# Body-effect limit of the written high level

## Statement

An n-channel access transistor connects a bitline at $V_{DD}>0$ to a storage capacitor $C$, whose other plate is at a fixed potential. Voltages are measured from ground. The wordline is at $V_G$ and the body at $-V_{BB}$. The source is the terminal at the lower potential. With the source at $v\ge 0$, the gate-to-source threshold follows the body-effect law

$$V_{th}(v)=V_T+g\left(\sqrt{p+v}-\sqrt p\right),\qquad p=2\phi_F+V_{BB}>0 .$$

Here $V_T$ is the threshold at zero source voltage with this body bias, $g\ge 0$ is the body coefficient and $2\phi_F$ is the surface band bending at threshold for zero source-to-body bias. Let $V_G>V_T$, and let the storage node start at zero. The current is a continuous function of the node voltage, is zero at and below threshold, and above threshold flows from the higher to the lower terminal. Leakage and capacitive coupling are left out, and the write time is unlimited. The stored level is then

$$V_\infty=\min(V_{SN},V_{DD}),\qquad V_{SN}=u^2-p,$$

$$u=-\frac g2+\sqrt{\frac{g^2}{4}+V_G-V_T+g\sqrt p+p}\, .$$

**One-node model.** Define the gate overdrive, cut at zero, as

$$q(v)=\max\left[0,\;V_G-v-V_{th}(v)\right],$$

and let the transistor carry the current $G\,[q(V)-q(V_{DD})]$ into the storage node at voltage $V$, with a constant $G>0$. The model has one dynamic variable:

$$\tau\frac{dV}{dt}=q(V)-q(V_{DD}),\qquad \tau=\frac CG,\qquad V(0)=0 .$$

With $s=\sqrt{p+V}$, $s_0=\sqrt p$ and $a=\sqrt{p+V_\infty}$, its solution is

$$\frac t\tau=\frac{2}{2a+g}\left[a\ln\frac{a-s_0}{a-s}-(a+g)\ln\frac{s+a+g}{s_0+a+g}\right].$$

As $t\to\infty$, $V$ tends to the level $V_\infty$ of the general statement.

## Proof of the general statement

**Cutoff voltage.** The transistor with its source at $v$ is at threshold when $V_G-v=V_{th}(v)$. Put $x=\sqrt{p+v}$, so that $v=x^2-p$. The condition becomes

$$x^2+gx=V_G-V_T+g\sqrt p+p .$$

The right side is positive, so the quadratic has one positive root, $x=u$. At $x=\sqrt p$ the left side is $p+g\sqrt p$, which is smaller than the right side by $V_G-V_T>0$. Since the left side increases with $x>0$, it follows that $u>\sqrt p$ and $V_{SN}>0$.

**Final level.** The uncut overdrive $V_G-v-V_{th}(v)$ has the derivative

$$-1-\frac{g}{2\sqrt{p+v}}<0 .$$

It is therefore positive for $v<V_{SN}$ and negative for $v>V_{SN}$. While $V<V_\infty$, the storage node is the source, the transistor conducts, and the current raises $V$.

The node cannot rise past $V_\infty$. If $V_\infty=V_{SN}<V_{DD}$, the transistor is off for $V_{SN}\le V\le V_{DD}$. If $V_\infty=V_{DD}$, no current flows into the node for $V\ge V_{DD}$. Thus $V$ is nondecreasing and bounded by $V_\infty$, and has a limit. A limit below $V_\infty$ would leave a positive current there, by continuity, and $V$ would continue to rise. The limit is $V_\infty$. $\blacksquare$

## Solution of the one-node model

**Case $V_{SN}\le V_{DD}$.** Here $q(V_{DD})=0$ and $a=u$. For $V<V_\infty$, the quadratic for $u$ gives

$$q(V)=u^2+gu-s^2-gs=(a-s)(s+a+g).$$

**Case $V_{DD}<V_{SN}$.** Here both overdrives are positive for $V<V_{DD}$, and $a=\sqrt{p+V_{DD}}$. Their constants cancel:

$$q(V)-q(V_{DD})=a^2+ga-s^2-gs=(a-s)(s+a+g).$$

Both cases lead to the same equation. Since $dV=2s\,ds$,

$$\frac{dt}{\tau}=\frac{2s\,ds}{(a-s)(s+a+g)}
=\frac{2}{2a+g}\left[\frac{a}{a-s}-\frac{a+g}{s+a+g}\right]ds .$$

Integration from $s_0$ to $s$ gives the stated solution. The time is finite for each $s<a$ and diverges as $s\to a$. The node therefore passes every level below $V_\infty$ and approaches $V_\infty$ without reaching it in finite time.

For $g=0$ the two logarithms combine to $t/\tau=\ln[V_\infty/(V_\infty-V)]$, hence $V=V_\infty(1-e^{-t/\tau})$. In this case $V_{SN}=V_G-V_T$.

## Numbers for a planar cell

The supply is $V_{DD}=$ 5 V and the body coefficient is $g=$ 0.5 V$^{1/2}$. The model cell has the assumed values $2\phi_F=$ 0.7 V, $V_{BB}=$ 2 V and $V_T=$ 0.9 V, so $p=$ 2.7 V. The unboosted wordline is at 5 V. A boosted wordline at 7 V is included to show the other branch of the minimum.

| Quantity | Unboosted | Boosted |
|---|---:|---:|
| $u$ in V$^{1/2}$ | 2.522 | 2.862 |
| $V_{SN}$ in V | 3.661 | 5.491 |
| $V_\infty$ in V | 3.661 | 5.000 |
| $V_G-V_\infty$ in V | 1.339 | 2.000 |
| $V_{th}(V_\infty)$ in V | 1.339 | 1.466 |
| $t/\tau$ at $V=$ 0.99 $V_\infty$ | 4.18 | 4.21 |
| $t/\tau$ at $V=$ 0.9999 $V_\infty$ | 8.37 | 8.43 |

## Comparison with the general statement

In the unboosted cell, $V_G-V_\infty$ equals the threshold at the final level: the transistor has cut off, and the model ends at $V_{SN}$. In the boosted cell, $V_G-V_\infty$ exceeds that threshold: the transistor still conducts, and the current vanishes because both terminals are at $V_{DD}$. The two runs realise the two branches of $\min(V_{SN},V_{DD})$.

The constant $G$ enters through $\tau$ alone. It sets the time scale of the write and leaves $V_\infty$ unchanged.

**Loss due to the body effect.** With the threshold held at $V_T$, the unboosted cutoff level would be $V_G-V_T=$ 4.100 V. The rise of the threshold during the write lowers it by

$$V_G-V_T-V_{SN}=g\left(u-\sqrt p\right),$$

which is 0.439 V in this model cell.

**Gain from a higher wordline.** Differentiating $u^2+gu=V_G-V_T+g\sqrt p+p$ at fixed $V_T$, $g$ and $p$ gives

$$\frac{dV_{SN}}{dV_G}=\frac{2u}{2u+g}.$$

For $g>0$ this is less than 1, because part of each wordline increment is taken up by the increase in threshold. Its value at the unboosted operating point is 0.910.

**Wordline for the full level.** Since $V_{SN}$ increases with $V_G$, the condition $V_{SN}\ge V_{DD}$ is equivalent to

$$V_G\ge V_{DD}+V_T+g\left(\sqrt{p+V_{DD}}-\sqrt p\right).$$

For the model cell the right side is 6.466 V. The unboosted wordline lies below this value and the boosted one above it, in agreement with the two final levels in the table.

The condition $V_{SN}\ge V_{DD}$ marks the change of branch in $V_\infty=\min(V_{SN},V_{DD})$, plotted here against $V_G$ for $g=$ 0.5 V$^{1/2}$ and for $g=0$, with $V_{DD}=$ 5 V, $V_T=$ 0.9 V and $p=$ 2.7 V held fixed. Each curve rises with the wordline voltage until it meets the supply and is flat from there on. With the body effect the rise is less steep, and the full level is reached only at a higher wordline voltage.

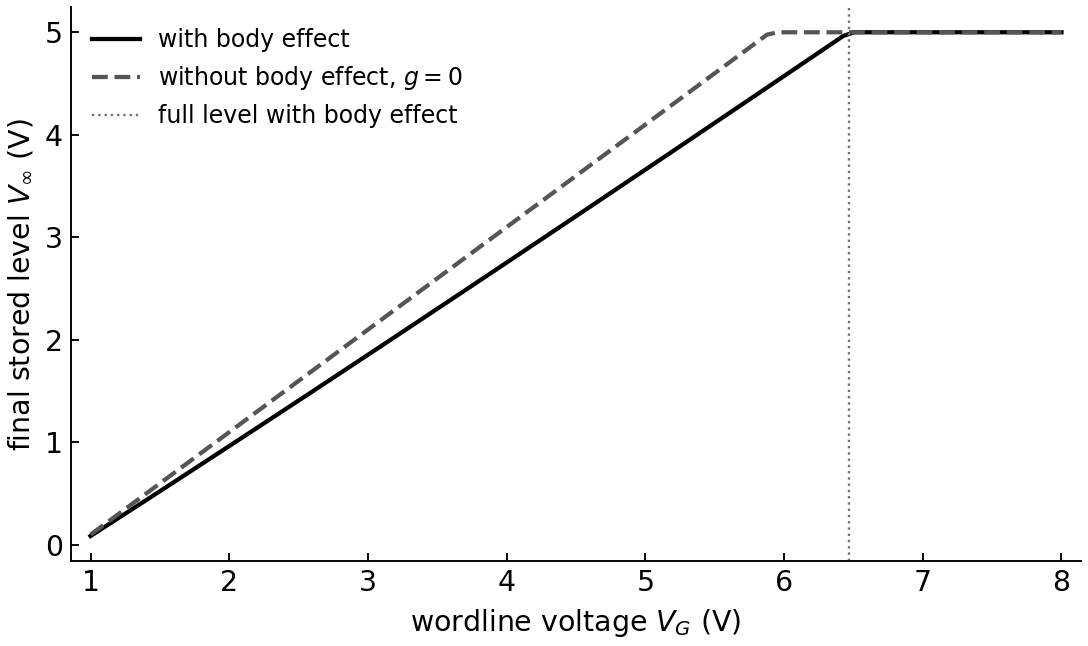

